Dear colleague,

The temperature of a classical system in equilibrium can be computed from its configurations, without velocities, by comparing the mean squared force with the mean curvature of the potential energy. I shall derive this relation for you in the canonical ensemble, find what the same ratio measures at fixed energy, and evaluate it for a Morse model of the HCl bond.

My premises are classical mechanics and classical statistics. There are $f$ Cartesian coordinates $q_i$, with momenta $p_i$ and masses $m_i$, and the Hamiltonian is
\begin{equation}
H(\Gamma)=\sum_{i=1}^{f}\frac{p_i^2}{2m_i}+U(q),\qquad \Gamma=(q,p),
\end{equation}
where $U$ is twice continuously differentiable. I write $\nabla$ for the gradient in the $2f$-dimensional phase space and $\nabla_q$ for the gradient in the coordinates. With $\beta=1/(k_BT)$, the canonical average of a quantity $A$ is
\begin{equation}
\langle A\rangle=\frac{1}{Z}\int A\,e^{-\beta H}\,d\Gamma,\qquad Z=\int e^{-\beta H}\,d\Gamma .
\end{equation}
I require $Z$ to be finite and the averages below to converge absolutely.

Let $\mathbf B(\Gamma)$ be a continuously differentiable vector field on phase space. The product rule gives
\begin{equation}
\nabla\cdot\left(\mathbf B\,e^{-\beta H}\right)=\left(\nabla\cdot\mathbf B-\beta\,\mathbf B\cdot\nabla H\right)e^{-\beta H}.
\end{equation}
Integrate over phase space and divide by $Z$. The divergence theorem turns the left side into a surface integral, so that
\begin{equation}\label{eq:parts}
\langle\nabla\cdot\mathbf B\rangle-\beta\langle\mathbf B\cdot\nabla H\rangle=S,\qquad
S=\frac{1}{Z}\oint e^{-\beta H}\,\mathbf B\cdot\mathbf n\,d\sigma .
\end{equation}
Here $\mathbf n$ is the outward unit normal and $d\sigma$ the surface element; in unbounded directions the surface integral means the limit over receding boundaries. If $S=0$ and $\langle\nabla\cdot\mathbf B\rangle\neq0$, we obtain the hypervirial identity
\begin{equation}\label{eq:hyper}
k_BT=\frac{\langle\mathbf B\cdot\nabla H\rangle}{\langle\nabla\cdot\mathbf B\rangle}.
\end{equation}

Each field that meets these conditions supplies a thermometer. For $\mathbf B=(0,p)$ the divergence is $f$, the Gaussian factor in the momenta removes the surface term, and \eqref{eq:hyper} becomes equipartition, $\langle\sum_i p_i^2/m_i\rangle=fk_BT$. To eliminate the momenta, choose instead $\mathbf B=(\nabla_qU,0)$. Then
\begin{equation}
\mathbf B\cdot\nabla H=|\nabla_qU|^2,\qquad \nabla\cdot\mathbf B=\nabla_q^2U .
\end{equation}
The first quantity is the sum of the squared force components, and the second is the sum of the diagonal force constants at the instantaneous configuration. I define the configurational temperature, in any ensemble, by
\begin{equation}\label{eq:def}
k_BT_{\rm conf}=\frac{\langle|\nabla_qU|^2\rangle}{\langle\nabla_q^2U\rangle},
\end{equation}
so you average numerator and denominator separately and divide afterwards. In the canonical ensemble the momentum integrals cancel against those in $Z$, and the masses disappear with them. Equation \eqref{eq:parts} then reads
\begin{equation}\label{eq:canon}
T_{\rm conf}=T\left(1-\frac{S}{\langle\nabla_q^2U\rangle}\right),\qquad
S=\frac{1}{Z_q}\oint e^{-\beta U}\,\mathbf n\cdot\nabla_qU\,d\sigma ,
\end{equation}
where $Z_q=\int e^{-\beta U}dq$ and the surface is now the boundary of the configuration region.

In a periodic box $S=0$, because opposite faces carry equal values of $U$ and $\nabla_qU$ and opposite normals. In unbounded space $S=0$ if the maximum of $|\nabla_qU|e^{-\beta U}$ on a sphere of radius $R$ falls faster than $R^{1-f}$, since the area of the sphere grows as $R^{f-1}$. In either case $\langle\nabla_q^2U\rangle=\beta\langle|\nabla_qU|^2\rangle$, which is positive unless the force vanishes everywhere. The division is therefore allowed, and
\begin{equation}\label{eq:result}
T_{\rm conf}=T
\end{equation}
for any number of degrees of freedom and any anharmonicity. At a hard wall where the normal force is not zero, $S$ has to be kept.

This result gives you a test of a deterministic thermostat. Take the Nos\'e--Hoover equations, with friction variable $\xi$ and inertia parameter $Q>0$:
\begin{equation}\label{eq:nh}
\dot q_i=\frac{p_i}{m_i},\qquad
\dot p_i=-\frac{\partial U}{\partial q_i}-\xi p_i,\qquad
Q\dot\xi=\sum_i\frac{p_i^2}{m_i}-fk_BT .
\end{equation}
The velocity field $\mathbf v$ of this flow in the space $(q,p,\xi)$ has divergence $-f\xi$. Along the flow, $H'=H+Q\xi^2/2$ changes at the rate
\begin{equation}
\dot H'=-\xi\sum_i\frac{p_i^2}{m_i}+\xi\left(\sum_i\frac{p_i^2}{m_i}-fk_BT\right)=-fk_BT\,\xi .
\end{equation}
For the density $\rho\propto e^{-\beta H'}$ it follows that $\mathrm{div}(\rho\mathbf v)=\rho\,(-f\xi-\beta\dot H')=0$. By the continuity equation $\rho$ is stationary, and integrating it over $\xi$ leaves the canonical density. A trajectory whose time averages equal the averages over $\rho$ therefore obeys \eqref{eq:result} when $S=0$.

Now average the last of equations \eqref{eq:nh} over a time $t$. Its left side gives $Q[\xi(t)-\xi(0)]/t$, which tends to zero if $\xi$ stays bounded. Equipartition thus holds on every bounded trajectory, whether or not that trajectory samples $\rho$, and cannot distinguish the two cases. By contrast, if $S=0$ and you find a long-time value of $T_{\rm conf}$ different from $T$, you have shown that the configurations are not canonically distributed.

For an isolated system of energy $E$ the argument changes, because there is no Boltzmann factor to differentiate. Assume that the region $H\le E$ is bounded, that the surface $H=E$ is its whole boundary, and that $\nabla H\neq0$ on this surface. Let $\Omega(E)$ be the volume of the region and $\omega=d\Omega/dE$. The shell between $E$ and $E+dE$ has local thickness $dE/|\nabla H|$, so the microcanonical average $\langle A\rangle_E$, the uniform average over this shell, satisfies
\begin{equation}\label{eq:shell}
\omega\,\langle A\rangle_E=\oint_{H=E}\frac{A\,d\sigma}{|\nabla H|}=\frac{d}{dE}\int_{H\le E}A\,d\Gamma .
\end{equation}
The outward normal is $\nabla H/|\nabla H|$. The divergence theorem and the first equality in \eqref{eq:shell} give
\begin{equation}\label{eq:volume}
\int_{H\le E}\nabla\cdot\mathbf B\,d\Gamma=\omega\,\langle\mathbf B\cdot\nabla H\rangle_E .
\end{equation}
Differentiating with respect to $E$ and using the second equality, we find
\begin{equation}\label{eq:micro}
\omega\,\langle\nabla\cdot\mathbf B\rangle_E=\frac{d}{dE}\Bigl(\omega\,\langle\mathbf B\cdot\nabla H\rangle_E\Bigr).
\end{equation}
I define the microcanonical temperature $T_\mu$ by $1/(k_BT_\mu)=d\ln\omega/dE$. Put $\mathbf B=(\nabla_qU,0)$ in \eqref{eq:micro} and divide by $\omega\langle|\nabla_qU|^2\rangle_E$:
\begin{equation}\label{eq:shift}
\frac{1}{k_BT_{\rm conf}}=\frac{1}{k_BT_\mu}+\frac{d}{dE}\ln\langle|\nabla_qU|^2\rangle_E .
\end{equation}

To determine the size of the last term I need one more premise. For $N$ particles write $\langle|\nabla_qU|^2\rangle_E=N g_N(E/N)$, and suppose that $T_\mu$ and the logarithmic derivative $g_N'/g_N$ remain bounded as $N$ grows at fixed density and fixed energy per particle. The chain rule supplies a factor $1/N$, and
\begin{equation}\label{eq:order}
\frac{T_\mu}{T_{\rm conf}}-1=\frac{k_BT_\mu}{N}\,\frac{g_N'}{g_N}=O(1/N).
\end{equation}
You can check this on $f>1$ harmonic degrees of freedom with positive force constants. The region $H\le E$ is an ellipsoid with $2f$ axes, each proportional to $\sqrt E$, so $\Omega\propto E^f$ and $k_BT_\mu=E/(f-1)$. The Laplacian of $U$ is a constant, and \eqref{eq:volume} gives $k_BT_{\rm conf}=\Omega/\omega=E/f$. Hence $T_\mu/T_{\rm conf}-1=1/(f-1)$, of the order stated in \eqref{eq:order}.

As a model of the HCl stretch I take a one-dimensional Morse oscillator without rotation. Its reduced mass is $m$, its displacement from the minimum is $x$, and its potential has an assumed depth $D$ and an assumed inverse range $a$:
\begin{equation}
U(x)=Du^2,\qquad u=1-e^{-ax}.
\end{equation}
Since $du/dx=a(1-u)$, the derivatives with respect to $x$ are
\begin{equation}\label{eq:derivs}
U'=2aD\,u(1-u),\qquad U''=2a^2D\,(1-u)(1-2u).
\end{equation}
As $x\to\infty$ the Boltzmann factor tends to the positive constant $e^{-\beta D}$, so $Z_q$ diverges on the whole line. To meet the premise of a finite partition function I place a hard wall at an assumed position $L>0$ and let $x$ run from $-\infty$ to $L$. At the lower end $U'e^{-\beta U}$ tends to zero, which leaves $S=U'(L)e^{-\beta U(L)}/Z_q$.

The two integrals in \eqref{eq:def} can be done without using the identity. Introduce
\begin{equation}
\lambda=\beta D,\qquad w=1-e^{-aL},\qquad \eta=e^{-\lambda w^2},
\end{equation}
and
\begin{equation}
G=\int_{-\infty}^{w}e^{-\lambda u^2}du=\frac12\sqrt{\frac{\pi}{\lambda}}\left[1+\mathrm{erf}\bigl(w\sqrt\lambda\bigr)\right].
\end{equation}
Over the same range, the integrals of $u$, $u^2$ and $u^3$ against $e^{-\lambda u^2}$ are $-\eta/(2\lambda)$, $(G-w\eta)/(2\lambda)$ and $-(w^2+1/\lambda)\eta/(2\lambda)$; the first is elementary and the other two follow by parts. The substitution $dx=du/[a(1-u)]$ cancels one factor $1-u$ from \eqref{eq:derivs}, and therefore
\begin{equation}\label{eq:curv}
Z_q\langle U''\rangle=2aD\int_{-\infty}^{w}(1-2u)\,e^{-\lambda u^2}du=2aD\left(G+\frac{\eta}{\lambda}\right),
\end{equation}
\begin{equation}\label{eq:force}
\begin{split}
Z_q\langle U'^2\rangle&=4aD^2\int_{-\infty}^{w}u^2(1-u)\,e^{-\lambda u^2}du\\
&=\frac{2aD^2}{\lambda}\left[G+\frac{\eta}{\lambda}-w(1-w)\eta\right].
\end{split}
\end{equation}
Dividing \eqref{eq:force} by \eqref{eq:curv} and using $D/\lambda=k_BT$, we get
\begin{equation}\label{eq:wall}
T_{\rm conf}=T(1-b),\qquad b=\frac{w(1-w)\,\eta}{G+\eta/\lambda}.
\end{equation}
Because $Z_qS=2aD\,w(1-w)\eta$, the number $b$ equals $S/\langle U''\rangle$, in agreement with \eqref{eq:canon}. As the wall recedes, $w\to1$ and $b\to0$. Both integrals \eqref{eq:curv} and \eqref{eq:force} stay finite in this limit, so $T_{\rm conf}$ tends to $T$ although $Z_q$ diverges.

Equation \eqref{eq:wall} gives the effect of the surface term, and the figure shows you the resulting ratio $T_{\rm conf}/T=1-b$ against the wall position $L$ at three temperatures, for the assumed values $D=$ 4.5 eV and $a=$ 1.9 \AA$^{-1}$. The ratio starts from one when the wall stands at the potential minimum, where the normal force vanishes, and dips well below one while the wall lies within the thermal range of the vibration. It returns to one as the Boltzmann factor $\eta$ at the wall dies out, which requires a more distant wall at a higher temperature.

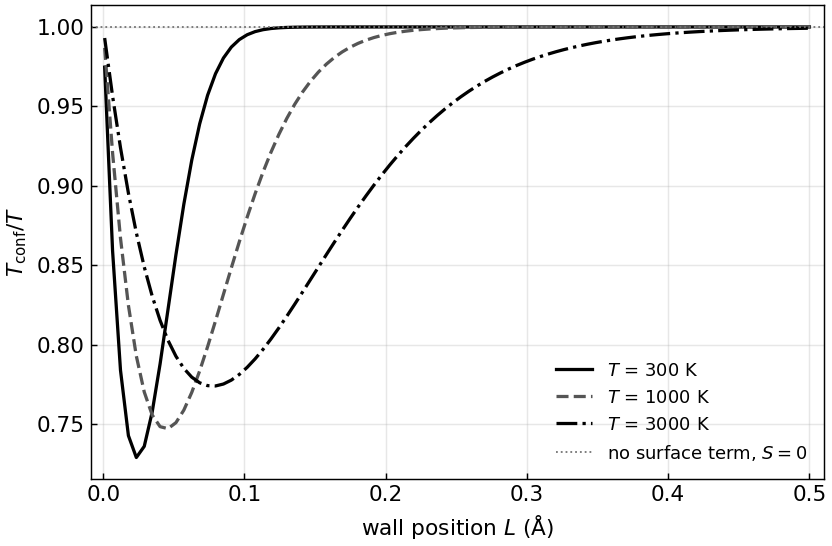

Next isolate the same oscillator at an energy $0<E<U(L)$, so that it does not reach the wall, and put $\epsilon=E/D$. The turning points are $x_\pm=-a^{-1}\ln(1\mp\sqrt\epsilon)$. At each $x$ between them the allowed momenta fill an interval of length $2\sqrt{2m(E-U)}$. For a function $A(x)$, equation \eqref{eq:shell} and the substitution $u=\sqrt\epsilon\,\sin\varphi$ then give
\begin{equation}
\omega\langle A\rangle_E=\sqrt{2m}\int_{x_-}^{x_+}\frac{A\,dx}{\sqrt{E-U}}
=\frac{C}{\pi}\int_{-\pi/2}^{\pi/2}\frac{A\,d\varphi}{1-u},\qquad C=\frac{\pi}{a}\sqrt{\frac{2m}{D}} .
\end{equation}
Insert \eqref{eq:derivs}. The factor $1-u$ cancels again, odd powers of $u$ integrate to zero, and the mean of $u^2$ over $\varphi$ is $\epsilon/2$. The results are
\begin{equation}\label{eq:isolated}
\omega\langle U''\rangle_E=2a^2DC,\qquad \omega\langle U'^2\rangle_E=2a^2DC\,E,\qquad k_BT_{\rm conf}=E .
\end{equation}
The first expression is the energy derivative of the second, as \eqref{eq:micro} requires. An isolated oscillator with $E=k_BT$ thus returns $T_{\rm conf}=T$ although its distribution is not canonical. Passing the configurational test is a necessary condition for canonical sampling when $S=0$, but it is not a sufficient one.

For the numerical illustration take $T=$ 1000 K, with the assumed values $D=$ 4.5 eV, $a=$ 1.9 \AA$^{-1}$ and $L=$ 5 \AA. The numbers that follow belong to this classical model and are not measured properties of HCl; the mass enters none of them. We have $k_BT=$ 0.08617 eV and $\lambda=$ 52.2. Numerical integration over $x$ gives $Z_q=$ 0.1304 \AA\ and
\begin{equation}
\langle U'^2\rangle=2.7724\ \mbox{eV}^2/\mbox{\AA}^2,\qquad
\langle U''\rangle=32.173\ \mbox{eV}/\mbox{\AA}^2 .
\end{equation}
Their ratio yields
\begin{equation}
T_{\rm conf}=\frac{\langle U'^2\rangle}{k_B\langle U''\rangle}=1000.0\ \mbox{K}.
\end{equation}
The wall correction in \eqref{eq:wall} has $\log_{10}b=$ -26.2, far below the last digit shown. You do need the averaged curvature in the denominator: the curvature at the minimum, $2a^2D=$ 32.490 eV/\AA$^2$, is larger, and using it would give 990.2 K. Finally, the isolated oscillator with $E=k_BT$ also reads 1000 K by \eqref{eq:isolated}, while moving between $x_-=$ −0.0682 \AA\ and $x_+=$ 0.0784 \AA. The canonical oscillator, with the same reading, lies outside that interval with a probability of 16.1 per cent.

With best regards